\section*{Margin comments on the spin waves of the double-exchange ferromagnet}

\paragraph{Beside the Hamiltonian.}
Itinerant electrons hop on a simple cubic lattice of spacing $a$, with one orbital per site, and couple to a core spin $S$ on each site:
\begin{equation}
H=-t\sum_{\langle ij\rangle,\sigma}\left(c^\dagger_{i\sigma}c_{j\sigma}+\mathrm{h.c.}\right)-J_H\sum_i \mathbf S_i\cdot\mathbf s_i .
\label{eq:H}
\end{equation}
Spins are dimensionless, $t$ and $J_H$ are positive, and $\langle ij\rangle$ counts each bond once. The premises are $J_H\to\infty$, zero temperature and a fully polarised ground state. With $n$ electrons per site, $n\le 1$, the mean spin per site is $S_t=S+n/2$. The kinetic energy magnitude per bond is
\begin{equation}
K_b=t\sum_\sigma\left\langle c^\dagger_{i\sigma}c_{j\sigma}+\mathrm{h.c.}\right\rangle .
\label{eq:Kb}
\end{equation}
The line under comment reads
\begin{equation}
\hbar\omega_{\mathbf q}=J_{\rm eff}S_t\sum_{\boldsymbol\delta}\left(1-\cos\mathbf q\cdot\boldsymbol\delta\right),
\qquad J_{\rm eff}=\frac{K_b}{4S_t^2},
\label{eq:result}
\end{equation}
where $\boldsymbol\delta$ runs over the six nearest-neighbour vectors. It holds to leading order in $1/S$. For small $q$ the sum becomes $q^2a^2$, since $\sum_{\boldsymbol\delta}(\mathbf q\cdot\boldsymbol\delta)^2=2q^2a^2$. Hence
\begin{equation}
\hbar\omega_{\mathbf q}\simeq Dq^2,\qquad D=\frac{K_ba^2}{4S_t}.
\label{eq:D}
\end{equation}

\paragraph{Beside the composition.}
The setting is La$_{1-x}$Pb$_x$MnO$_3$ with $x=0.3$. Formal charges $+3$, $+2$ and $-2$ for La, Pb and O leave $3+x$ for Mn, hence $4-x$ electrons in its $d$ shell. The model places three of them in a core spin, assumed to be $S=1.5$, and the remaining $n=1-x=0.7$ in the band of Eq.~\eqref{eq:H}. This gives $S_t=1.85$. The hopping $t=0.2$ eV and the spacing $a=0.4$ nm are assumed. All energies below therefore belong to this one-orbital model.

\paragraph{Beside the symbol $K_b$: what the band contributes.}
The band energy is $\varepsilon_{\mathbf k}=-2te$ with $e=\cos k_xa+\cos k_ya+\cos k_za$. Let one spin species fill a fraction $\nu$ of its states. At zero temperature these are the states with $e>m$, where $m$ fixes the Fermi level. Their contribution to the kinetic energy magnitude per bond is $t\kappa(\nu)$, where $\kappa$ is twice the sum of $\cos k_xa$ over occupied states, divided by the number of sites.

Both quantities follow from Fourier series. The variable $e$ lies between $-3$ and $3$, inside one period from $-\pi$ to $\pi$, so its distribution may be continued with period $2\pi$. For an angle $\theta$ spread uniformly over a circle, the mean of $e^{il\cos\theta}$ is $J_0(l)$ and the mean of $\cos\theta\,e^{il\cos\theta}$ is $iJ_1(l)$, with Bessel functions $J_0$ and $J_1$. Integrating the series from $m$ to $\pi$ gives
\begin{equation}
\nu=\frac{\pi-m}{2\pi}-\frac1\pi\sum_{l=1}^{\infty}\frac{J_0(l)^3\sin lm}{l},
\label{eq:nu}
\end{equation}
\begin{equation}
\kappa=\frac2\pi\sum_{l=1}^{\infty}\frac{J_1(l)J_0(l)^2\left[\cos lm-(-1)^l\right]}{l}.
\label{eq:kappa}
\end{equation}
For the numbers below, the sums are cut after 400 terms.

Two properties of $\kappa$ are needed later. By cubic symmetry, each of the three cosines contributes one third of $e$. Raising $\nu$ by $d\nu$ adds states with $e=m$, so
\begin{equation}
\frac{d\kappa}{d\nu}=\frac{2m}{3}.
\label{eq:slope}
\end{equation}
Since $m$ falls as $\nu$ rises, $\kappa$ is concave. Its maximum is at $m=0$, which is $\nu=1/2$ because $e$ is distributed symmetrically about zero. Secondly, $\kappa$ vanishes for an empty band and for a full one, where the cosines average to zero.

\paragraph{Wrong attempt: the band filling, and therefore the final answer of this comment, is false.}
Tilt neighbouring core spins by an angle $\theta$ in a common plane. At infinite Hund coupling the electron spin follows the core spin, and the overlap of the two spinors reduces the hopping to $t\cos(\theta/2)$. To second order in $\theta$ the bond energy is
\begin{equation}
-K_b\cos\frac\theta2\simeq-K_b+\frac{K_b\theta^2}{8}.
\label{eq:tilt}
\end{equation}
A Heisenberg bond $-J_{\rm eff}S_t^2\cos\theta$ has the quadratic term $J_{\rm eff}S_t^2\theta^2/2$. Equating the two gives $J_{\rm eff}=K_b/(4S_t^2)$, and linear spin-wave theory for the Heisenberg model then gives Eq.~\eqref{eq:result}.

It remains to find $K_b$. Each $\mathbf k$ state takes two electrons, one of each spin, so $n$ electrons per site fill the fraction $\nu=n/2$ of the states. Both spin species contribute, and
\begin{equation}
K_b^{\rm wrong}=2t\,\kappa(n/2).
\label{eq:wrong}
\end{equation}
With the parameters above this is 123 meV. The stiffness becomes 2.66 meV\,nm$^2$. At the zone corner $\mathbf q=(\pi/a)(1,1,1)$, where the neighbour sum equals 12, the spin-wave energy becomes 200 meV. These three values are wrong.

\paragraph{The symptom.}
Set $n=1$ in Eq.~\eqref{eq:wrong}. The argument of $\kappa$ is then $1/2$, where $\kappa$ has its maximum, and the attempt predicts $K_b^{\rm wrong}=134$ meV.

The Hamiltonian demands zero instead. Two electrons on one site must form a spin singlet, since they share one orbital, and they then gain no Hund energy. On separate sites, each aligned with its core spin, they gain $J_HS/2$ apiece. At infinite $J_H$ double occupancy is therefore excluded. With one electron on every site no hop is possible, and $K_b$ must vanish. The attempt puts its greatest $K_b$ where the Hamiltonian demands zero.

The attempt also contradicts itself at the chosen composition. It counts the band electrons as polarised in $S_t=S+n/2$ and as unpolarised in Eq.~\eqref{eq:wrong}.

\paragraph{The faulty line.}
The fault is the sentence ``Each $\mathbf k$ state takes two electrons''. On a site with a core spin $S$ and one electron, the Hund term has the energies $-J_HS/2$ for total spin $S+1/2$ and $+J_H(S+1)/2$ for total spin $S-1/2$. Their separation is
\begin{equation}
\Delta_H=J_H\left(S+\tfrac12\right),
\label{eq:split}
\end{equation}
which is infinite in the stated limit. In the polarised ground state all core spins point up, so all electrons point up too. One electron then occupies each filled $\mathbf k$ state, and the filling is $\nu=n$. The replacement for Eq.~\eqref{eq:wrong} is
\begin{equation}
K_b=t\,\kappa(n).
\label{eq:right}
\end{equation}

\paragraph{Mended derivation, first step: one flipped spin.}
The tilt argument hides the state of the electrons inside the symbol $K_b$. A derivation with quantum spins displays it. Keep the low-energy states, in which an occupied site has spin $S+1/2$ and an empty site has spin $S$. Lower the total spin projection by one from its greatest value. If the flip sits on an occupied site, that site is in the state
\begin{equation}
\sqrt{\frac{1}{2S+1}}\;|S\rangle|{\downarrow}\rangle
+\sqrt{\frac{2S}{2S+1}}\;|S-1\rangle|{\uparrow}\rangle ,
\label{eq:CG}
\end{equation}
where the first factor gives the projection of the core spin.

Now let the electron hop from $j$ to an empty site $i$, and project the outcome on the low-energy states. The amplitudes, in units of $-t$, are as follows.
\begin{itemize}
\item A flip on a third site stays there: $1$.
\item A flip on $i$ or on $j$ stays there: $\sqrt{2S/(2S+1)}\simeq1-1/(4S)$.
\item A flip on $j$ travels with the electron to $i$: $1/(2S+1)\simeq1/(2S)$.
\end{itemize}
In the last case the square root in Eq.~\eqref{eq:CG} enters twice, once when the electron leaves and once when it arrives.

\paragraph{Second step: an operator for these amplitudes.}
Let $d_i$ remove a spinless fermion and let $b_i$ remove a flip from site $i$. To order $1/S$ the list is equivalent to
\begin{equation}
H=-t\sum_{i,\boldsymbol\delta}d_i^\dagger d_j
\left[1-\frac{b_i^\dagger b_i+b_j^\dagger b_j-2b_i^\dagger b_j}{4S}\right],
\qquad j=i+\boldsymbol\delta .
\label{eq:boson}
\end{equation}
Here the sum counts each bond twice, once per hopping direction. The fermions are spinless because an occupied site has one low-energy multiplet. Each $\mathbf k$ state thus holds one fermion, which is Eq.~\eqref{eq:right} again.

\paragraph{Third step: the average over the Fermi sea.}
Take a finite periodic lattice whose Fermi sea is a closed shell. For $S\to\infty$ the flip stays where it is and costs nothing, so the states ``Fermi sea plus flip on site $i$'' are degenerate. First-order degenerate perturbation theory in $1/S$ replaces $d_i^\dagger d_j$ in the second term by its average in the sea. By Eq.~\eqref{eq:Kb} this average is $K_b/(2t)$, and the flip moves under
\begin{equation}
H_{\rm flip}=\frac{K_b}{8S}\sum_{i,\boldsymbol\delta}
\left(b_i^\dagger b_i+b_j^\dagger b_j-2b_i^\dagger b_j\right).
\label{eq:flip}
\end{equation}
A plane wave diagonalises it. The two diagonal terms contribute $2$ per neighbour and the last one $-2\cos\mathbf q\cdot\boldsymbol\delta$, so
\begin{equation}
\hbar\omega_{\mathbf q}=\frac{K_b}{4S}\sum_{\boldsymbol\delta}\left(1-\cos\mathbf q\cdot\boldsymbol\delta\right).
\label{eq:S}
\end{equation}
Fluctuations of $d_i^\dagger d_j$ about the average enter in second order, hence at order $1/S^2$.

\paragraph{Beside $S_t$: why not $S$?}
Equations~\eqref{eq:result} and \eqref{eq:S} differ by the replacement of $S$ by $S_t$ in the denominator. Since
\begin{equation}
\frac{K_b}{4S}-\frac{K_b}{4S_t}=\frac{nK_b}{8SS_t},
\label{eq:diff}
\end{equation}
the difference is of order $1/S^2$, and both forms are correct to leading order. The form with $S_t$ has a further meaning. Apply
\begin{equation}
S^-_{\mathbf q}=\sum_i e^{i\mathbf q\cdot\mathbf r_i}\left(S_i^-+s_i^-\right)
\label{eq:lower}
\end{equation}
to the polarised ground state. Each term lowers the projection of the total spin of one site, leaves the magnitude of that spin unchanged and commutes with the Hund energy, so the new state stays in the low-energy space. On a lattice of $N$ sites its squared norm is $2S_tN$. The commutator with the hopping replaces an up electron at $\mathbf k$ by a down electron at $\mathbf k+\mathbf q$, and the mean excitation energy is
\begin{equation}
\frac{1}{2S_tN}\sum_{\mathbf k\ \rm occ.}\left(\varepsilon_{\mathbf k+\mathbf q}-\varepsilon_{\mathbf k}\right)
=\frac{K_b}{4S_t}\sum_{\boldsymbol\delta}\left(1-\cos\mathbf q\cdot\boldsymbol\delta\right).
\label{eq:bound}
\end{equation}
In this step the parts of $\varepsilon_{\mathbf k+\mathbf q}$ odd in $\mathbf k$ cancel in the sum over the sea. By the variational principle, Eq.~\eqref{eq:bound} is an upper bound for the lowest excitation with wave vector $\mathbf q$ and one unit less of spin projection. At the composition considered, $K_b^{\rm wrong}$ exceeds $K_b$, so the wrong curve lies above this bound at every $\mathbf q$ where the neighbour sum is not zero.

\paragraph{A check on two sites.}
Put one electron on a single bond. The amplitudes listed after Eq.~\eqref{eq:CG}, before expansion, form a four-by-four matrix for one flip. Its eigenvalues are $\pm t$ and $\pm 2St/(2S+1)$, which gives the lowest excitation
\begin{equation}
E_1-E_0=\frac{t}{2S+1}.
\label{eq:two}
\end{equation}
In the formula with $S_t$, each site has one neighbour, $K_b=t$, $S_t=S+1/4$, and the antisymmetric mode has $1-\cos\pi=2$. The formula gives $t/(2S+1/2)$. This lies above Eq.~\eqref{eq:two}, as a bound must, and the ratio of the two tends to 1 for large $S$.

A ring of six sites with one electron tests the formula at the wave vector $qa=\pi/3$. For $S=1000$, diagonalising the matrix of unexpanded amplitudes and dividing its lowest excitation by the value of Eq.~\eqref{eq:bound} gives 0.9998.

\paragraph{The size of the error across the zone.}
Equation~\eqref{eq:right} gives $K_b=57.5$ meV for the model of La$_{1-x}$Pb$_x$MnO$_3$, in place of 123 meV. Since $S_t$ and the neighbour sum are the same in both calculations, every spin-wave energy is wrong by the factor
\begin{equation}
r=\frac{2\kappa(n/2)}{\kappa(n)} ,
\label{eq:r}
\end{equation}
which is 2.14 here. The full-zone dispersion is stretched without a change of shape:

\begin{center}
\begin{tabular}{lccc}
Quantity & Neighbour sum & Mended & Wrong \\
\hline
$\hbar\omega$ at $(\pi/a)(1,0,0)$, meV & 4 & 31.1 & 66.6 \\
$\hbar\omega$ at $(\pi/a)(1,1,0)$, meV & 8 & 62.2 & 133 \\
$\hbar\omega$ at $(\pi/a)(1,1,1)$, meV & 12 & 93.2 & 200 \\
$D$, meV\,nm$^2$ & & 1.24 & 2.66 \\
\end{tabular}
\end{center}

Because the shape is unchanged, a fit of the dispersion with $t$ free cannot reveal the slip. It shifts the error into the hopping: for a given energy at the zone corner, the wrong filling returns $t$ multiplied by $1/r=0.467$.

\paragraph{Where the slip hides and where it shows.}
Near the bottom of the band all three cosines approach 1, so $\kappa(\nu)\to2\nu$ and $r\to1$ as $n\to0$. A check at low carrier density therefore passes with either filling. Because $\kappa$ is concave and starts from zero, $2\kappa(n/2)\ge\kappa(n)$, and the slip never lowers the spin-wave energies. As $n\to1$ the denominator of Eq.~\eqref{eq:r} vanishes while the numerator tends to $2\kappa(1/2)$, so $r$ grows without bound.

The two kinetic energies per bond start together at the empty band and then part: the mended one peaks at $n=1/2$ and returns to zero at $n=1$, where the wrong one is greatest. The curves show $t\kappa(n)$ and $2t\kappa(n/2)$ against $n$, with the hopping held at $t=0.2$ eV. The vertical line marks the composition considered, $n=0.7$.

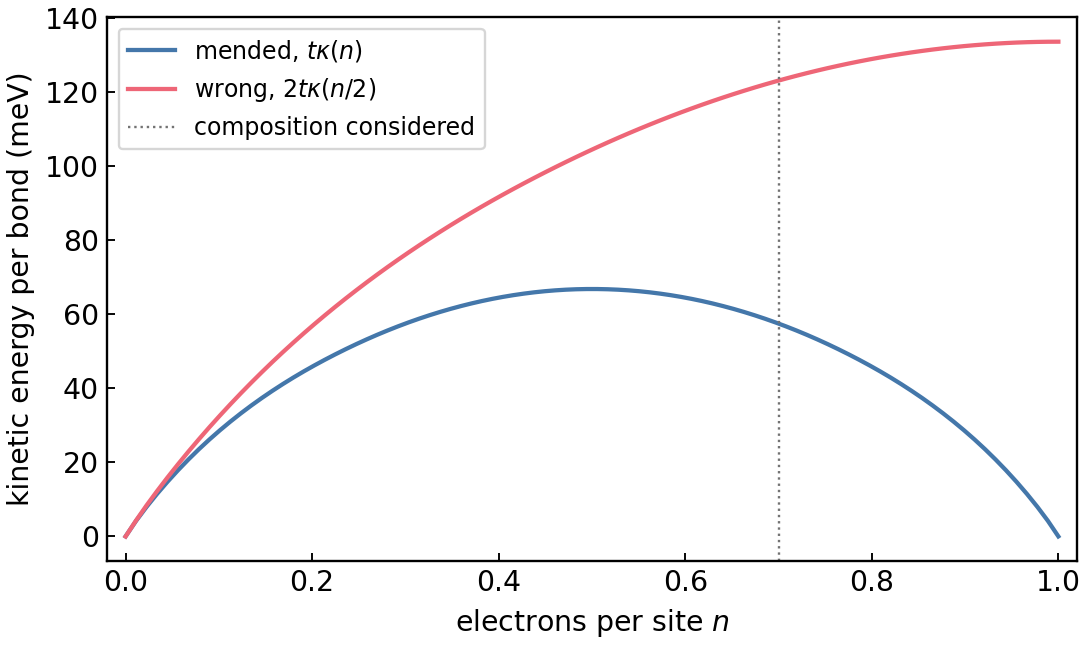

